# Hankel sum rule and steady error of balanced thermal reduction

For a finite thermal RC network with one power input and a temperature output taken at the same port, the Hankel singular values $\sigma_1\ge\dots\ge\sigma_n\ge 0$ and the steady thermal resistance $R$ obey

$$\sum_{k=1}^{n}\sigma_k=\frac{R}{2}.$$

Balanced truncation to $r$ states gives a model with steady resistance $R_r$ and thermal impedance $Z_r$. Its error is

$$R-R_r=2\sum_{k=r+1}^{n}\sigma_k=\max_{\omega}\,|Z(i\omega)-Z_r(i\omega)| .$$

The reduced model therefore never overestimates the steady resistance, and its largest frequency-response error is its steady error. Both statements are derived below from the heat balance.

## 1. Premises and conventions

The network has $n$ nodes. The vector $\theta(t)$ holds their temperature rises above a heat sink of fixed temperature. The premises are:

- Each node has a constant heat capacity $C_j>0$. The matrix $C$ is diagonal with these entries.
- Nodes $j$ and $k$ are linked by constant conductances $g_{jk}=g_{kj}\ge 0$, and node $j$ is linked to the sink by $g_{j0}\ge 0$.
- Every node has a path of positive conductances to the sink.
- The power $p(t)$ enters with weights $b$, so that node $j$ receives $b_jp$. The output is $y=b^T\theta$ with the same weights. This is what collocated means here. For heating and reading at a single node, $b$ is a unit vector.

The heat balance is

$$C\dot\theta=-G\theta+b\,p,\qquad y=b^T\theta .$$

The conductance matrix $G$ is symmetric, and its quadratic form is

$$\theta^TG\theta=\sum_{j<k}g_{jk}(\theta_j-\theta_k)^2+\sum_j g_{j0}\theta_j^2\ge 0 .$$

If this form vanishes, linked nodes have equal temperatures and nodes linked to the sink have $\theta_j=0$. Following the paths to the sink gives $\theta=0$. Hence $G$ is positive definite.

With zero initial temperature rise and the Laplace convention $\hat y(s)=\int_0^\infty y\,e^{-st}dt$, the thermal impedance is

$$Z(s)=\frac{\hat y(s)}{\hat p(s)}=b^T(sC+G)^{-1}b,\qquad R=Z(0)=b^TG^{-1}b .$$

For sinusoidal power $\mathrm{Re}(\hat p\,e^{i\omega t})$, the complex temperature amplitude is $Z(i\omega)\hat p$.

## 2. Symmetric coordinates

Define

$$x=C^{1/2}\theta,\qquad S=C^{-1/2}GC^{-1/2},\qquad f=C^{-1/2}b .$$

Multiplying the heat balance by $C^{-1/2}$ gives

$$\dot x=-Sx+f\,p,\qquad y=f^Tx,\qquad Z(s)=f^T(sI+S)^{-1}f .$$

The matrix $S$ is symmetric, and $v^TSv=(C^{-1/2}v)^TG(C^{-1/2}v)>0$ for $v\neq0$. It is therefore positive definite, and $e^{-St}$ decays to zero. In these coordinates $R=f^TS^{-1}f$.

The input vector and the output vector are now the same, and the dynamics matrix is symmetric. The rest of the derivation uses these two facts.

## 3. One Gramian instead of two

The controllability and observability Gramians of a stable system $\dot x=Ax+Bp$, $y=Lx$ are

$$W_c=\int_0^\infty e^{At}BB^Te^{A^Tt}dt,\qquad W_o=\int_0^\infty e^{A^Tt}L^TLe^{At}dt .$$

The Hankel singular values are the square roots of the eigenvalues of $W_cW_o$. Under a change of coordinates $x'=Vx$ the Gramians become $VW_cV^T$ and $V^{-T}W_oV^{-1}$. Their product becomes $VW_cW_oV^{-1}$, which has the same eigenvalues. The Hankel singular values thus belong to the network and not to the chosen coordinates.

Here $A=-S$, $B=f$ and $L=f^T$, so both Gramians are equal to

$$P=\int_0^\infty e^{-St}ff^Te^{-St}dt .$$

This matrix is symmetric and positive semidefinite. Since $W_cW_o=P^2$, the Hankel singular values are the eigenvalues of $P$.

The Gramian also satisfies a linear equation. Differentiating the integrand gives

$$\frac{d}{dt}\left(e^{-St}ff^Te^{-St}\right)=-S\,e^{-St}ff^Te^{-St}-e^{-St}ff^Te^{-St}S .$$

Integrating from zero to infinity, the left side yields $-ff^T$ and the right side $-SP-PS$. The result is the Lyapunov equation

$$SP+PS=ff^T .$$

Its solution is unique. The difference $D$ of two solutions obeys $SD+DS=0$, so $e^{-St}De^{-St}$ has zero time derivative. It equals $D$ at $t=0$ and tends to zero at late times, hence $D=0$.

## 4. The sum rule

The sum of the eigenvalues of $P$ is its trace. Because $\mathrm{tr}(vv^T)=v^Tv$,

$$\sum_{k=1}^n\sigma_k=\mathrm{tr}\,P=\int_0^\infty f^Te^{-2St}f\,dt=f^T(2S)^{-1}f=\frac{R}{2}.$$

The same step can be read in the time domain. The temperature response to a unit energy pulse is $h(t)=f^Te^{-St}f$, and its time integral is $R$. The integrand above is $h(2t)$, and replacing $t$ by $2t$ halves the integral.

The heat capacities influence how the sum is divided among the $\sigma_k$. They do not influence the sum, because $R=b^TG^{-1}b$ does not contain them.

## 5. Balanced truncation and its steady error

Diagonalise $P=U\Sigma U^T$ with orthogonal $U$ and $\Sigma=\mathrm{diag}(\sigma_1,\dots,\sigma_n)$. In the coordinates $z=U^Tx$ the system is

$$\dot z=-Mz+\beta p,\qquad y=\beta^Tz,\qquad M=U^TSU,\quad \beta=U^Tf .$$

Both Gramians are now $\Sigma$, which is the definition of balanced coordinates. The Lyapunov equation reads, element by element,

$$M_{jk}(\sigma_j+\sigma_k)=\beta_j\beta_k .$$

**Nonzero values are distinct.** Suppose $\sigma_j=\sigma_k=\sigma>0$ for two different states. A rotation of these two coordinates leaves $\Sigma$ unchanged and can be chosen to make $\beta_k=0$. The diagonal element of the equation then gives $2\sigma M_{kk}=0$. This contradicts $M_{kk}>0$, which holds because $M$ is positive definite.

Balanced truncation keeps the first $r$ coordinates. Let $M_r$ be the leading $r\times r$ block of $M$, and let $\beta_r$ be the vector of the first $r$ components of $\beta$. The reduced model is

$$\dot z_r=-M_rz_r+\beta_rp,\qquad y_r=\beta_r^Tz_r,\qquad Z_r(s)=\beta_r^T(sI+M_r)^{-1}\beta_r .$$

It inherits the properties used so far:

1. $M_r$ is symmetric and positive definite, being a leading block of a positive definite matrix. The reduced model is stable.
2. Its input and output vectors are equal.
3. The leading block of the Lyapunov equation is $M_r\Sigma_r+\Sigma_rM_r=\beta_r\beta_r^T$ with $\Sigma_r=\mathrm{diag}(\sigma_1,\dots,\sigma_r)$. By uniqueness, $\Sigma_r$ is the Gramian of the reduced model.

The Hankel singular values of the reduced model are therefore $\sigma_1,\dots,\sigma_r$. Section 4 used symmetry, positive definiteness and equal input and output vectors, so its sum rule applies to the reduced model as well:

$$R_r=2\sum_{k=1}^r\sigma_k .$$

Subtracting this from $R=2\sum_{k=1}^n\sigma_k$ gives the steady error

$$R-R_r=2\sum_{k=r+1}^n\sigma_k\ge 0 .$$

## 6. The error at all frequencies

It remains to show that the error is nowhere larger than at $\omega=0$. Since $Z(-i\omega)$ is the complex conjugate of $Z(i\omega)$, and likewise for $Z_r$, it is enough to take $\omega\ge0$. States are removed one at a time.

### Removing one state

Consider a balanced model with $m$ states and separate the last one:

$$M=\begin{pmatrix}K&u\\u^T&\mu\end{pmatrix},\qquad \beta=\begin{pmatrix}a\\\gamma\end{pmatrix},\qquad \Sigma=\begin{pmatrix}\Sigma_1&0\\0&\sigma\end{pmatrix}.$$

The blocks of the Lyapunov equation are

$$K\Sigma_1+\Sigma_1K=aa^T,\qquad (\Sigma_1+\sigma I)u=\gamma a,\qquad 2\sigma\mu=\gamma^2 .$$

Let $\Phi=(i\omega I+K)^{-1}$. This matrix is symmetric, and its complex conjugate is $\bar\Phi=(-i\omega I+K)^{-1}$. The response to unit power amplitude solves

$$(i\omega I+K)z_1+uz_2=a,\qquad u^Tz_1+(i\omega+\mu)z_2=\gamma .$$

The first equation gives $z_1=\Phi(a-uz_2)$. Inserting this into the second gives $\Delta z_2=\eta$ with

$$\Delta=i\omega+\mu-u^T\Phi u,\qquad \eta=\gamma-u^T\Phi a .$$

The output is $a^Tz_1+\gamma z_2=a^T\Phi a+\eta z_2$. Its first term is the impedance of the model without the last state, so

$$Z_m-Z_{m-1}=\frac{\eta^2}{\Delta}.$$

The division is allowed. With the eigenvalues $\kappa_j>0$ and orthonormal eigenvectors $v_j$ of $K$,

$$\mathrm{Im}\,\Delta=\omega\left(1+\sum_j\frac{(v_j^Tu)^2}{\kappa_j^2+\omega^2}\right),$$

which is positive for $\omega>0$. At $\omega=0$, $\Delta=\mu-u^TK^{-1}u$ is the quadratic form of $M$ on the vector $(-K^{-1}u,\,1)$ and is positive too.

### The size of the numerator

Expanding the squared modulus gives

$$|\eta|^2=\gamma^2-\gamma u^T\Phi a-\gamma a^T\bar\Phi u+u^T\Phi aa^T\bar\Phi u .$$

Each term follows from a Lyapunov block:

- The first is $\gamma^2=2\sigma\mu$.
- The second and third use $\gamma a=(\Sigma_1+\sigma I)u$. They become $-u^T\Phi(\Sigma_1+\sigma I)u$ and $-u^T(\Sigma_1+\sigma I)\bar\Phi u$.
- For the fourth, adding and subtracting $i\omega\Sigma_1$ gives $aa^T=\Phi^{-1}\Sigma_1+\Sigma_1\bar\Phi^{-1}$. Hence $\Phi aa^T\bar\Phi=\Sigma_1\bar\Phi+\Phi\Sigma_1$.

The terms containing $\Sigma_1$ cancel. What is left is

$$|\eta|^2=2\sigma\mu-\sigma u^T(\Phi+\bar\Phi)u=\sigma(\Delta+\bar\Delta)=2\sigma\,\mathrm{Re}\,\Delta .$$

The error of the single step is therefore

$$|Z_m(i\omega)-Z_{m-1}(i\omega)|=\frac{|\eta|^2}{|\Delta|}=2\sigma\,\frac{\mathrm{Re}\,\Delta}{|\Delta|}\le 2\sigma .$$

At $\omega=0$, $\Delta$ is real and positive, and equality holds. For $\omega>0$ the imaginary part of $\Delta$ is positive, so the inequality is strict whenever $\sigma>0$.

### Removing several states

After each step the remaining model is again balanced, symmetric and stable, as shown in Section 5. The step can be repeated from $m=n$ down to $m=r+1$. The triangle inequality gives

$$|Z(i\omega)-Z_r(i\omega)|\le\sum_{m=r+1}^n|Z_m(i\omega)-Z_{m-1}(i\omega)|\le2\sum_{k=r+1}^n\sigma_k .$$

Section 5 showed that the error at $\omega=0$ equals the right-hand side. The bound is thus attained, and it is the maximum:

$$\max_\omega|Z(i\omega)-Z_r(i\omega)|=R-R_r=2\sum_{k=r+1}^n\sigma_k .$$

If at least one discarded value is nonzero, the maximum occurs at $\omega=0$ alone.

## 7. Consequences for choosing the order

**Tolerance.** Let the permitted error be a fraction $\delta$ of $R$. The model of order $r$ meets it at every frequency if and only if

$$\sum_{k=1}^r\sigma_k\ge(1-\delta)\frac{R}{2}.$$

The steady resistance follows from one linear solve with $G$. Once the leading $r$ values are known, the error is $R-2\sum_{k\le r}\sigma_k$, and the discarded values need not be computed.

**Constant power.** Under constant power $p_0>0$, the reduced model settles at a temperature rise that is too low by $2p_0\sum_{k>r}\sigma_k$.

**Adding the missing resistance.** The impedance $Z_r(s)+(R-R_r)$ has the correct steady value. Both $Z(i\omega)$ and $Z_r(i\omega)$ tend to zero as $\omega\to\infty$, so the error of the corrected model tends to $R-R_r$ in magnitude. The correction moves an error of this size from steady operation to high frequency.

## 8. Illustration: laser diode on an aluminium nitride submount

The model system has three nodes in series: the laser chip (node 1), the upper part of the submount (node 2) and the lower part (node 3), which is linked to the heat sink. All resistances and heat capacities below are assumed parameters, so the results belong to this model.

| Node | Assumed heat capacity (J/K) | Assumed resistance to the next node or sink (K/W) |
|---|---|---|
| 1, chip | 5 × 10⁻⁵ | 4 |
| 2, upper submount | 10⁻³ | 3 |
| 3, lower submount | 2 × 10⁻³ | 2 |

The chip dissipates 2 W, and the temperature is read at the chip, so $b=(1,0,0)^T$. With $g_j$ the reciprocal of the resistance in row $j$,

$$G=\begin{pmatrix}g_1&-g_1&0\\-g_1&g_1+g_2&-g_2\\0&-g_2&g_2+g_3\end{pmatrix}.$$

In steady state the whole power crosses all three resistances. Their sum is $R=$ 9 K/W, and the chip settles 18 K above the sink.

Solving $SP+PS=ff^T$ and diagonalising $P$ gives

$$\sigma_1=3.03\ \mathrm{K/W},\qquad\sigma_2=1.37\ \mathrm{K/W},\qquad\sigma_3=0.0928\ \mathrm{K/W}.$$

Their sum is 4.50 K/W, which is $R/2$.

The next table compares the two possible reductions. The steady resistance $R_r$ comes from solving the truncated model at $s=0$, and the last column from solving the full and truncated models at a modulation frequency of 100 Hz.

| States kept | $R_r$ (K/W) | $R-R_r$ (K/W) | Steady temperature shortfall (K) | $\lvert Z-Z_r\rvert$ at 100 Hz (K/W) |
|---|---|---|---|---|
| 1 | 6.07 | 2.93 | 5.86 | 1.20 |
| 2 | 8.81 | 0.186 | 0.371 | 0.122 |

The steady errors equal $2(\sigma_2+\sigma_3)$ and $2\sigma_3$. In both rows the error under modulation is smaller than the steady error, as Section 6 requires.

For a tolerance of 5 percent of $R$, one state is not enough: its error is 32.6 percent. Two states suffice, with 2.06 percent. By the maximum property, the two-state model of this laser mount keeps its impedance error below 5 percent of $R$ at every modulation frequency.

How does the impedance error of each reduced model change with modulation frequency, and where does it exceed the tolerance? The plot shows $|Z-Z_r|$ for one and two retained states, with the resistances and heat capacities of the first table held fixed, and the tolerance of 0.450 K/W as a horizontal line. The one-state error falls from its steady value, rises again to a lower second peak and drops below the tolerance only at high frequency, while the two-state error stays below it throughout.

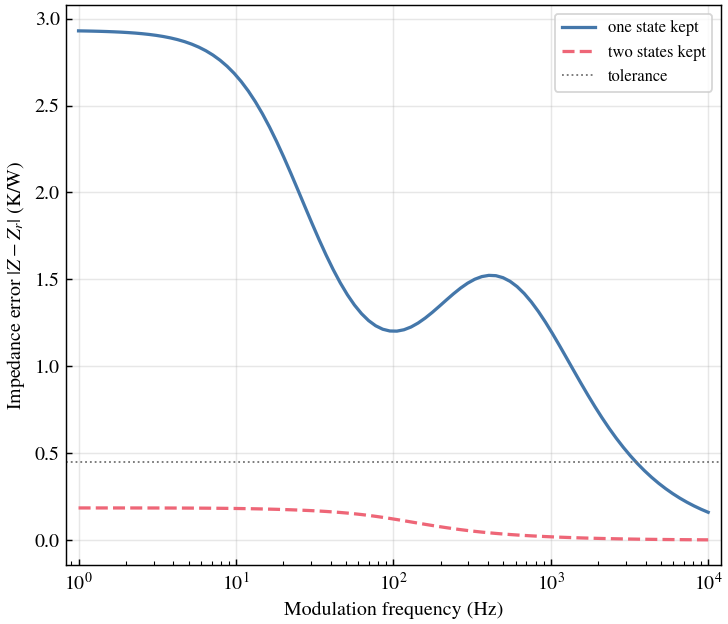

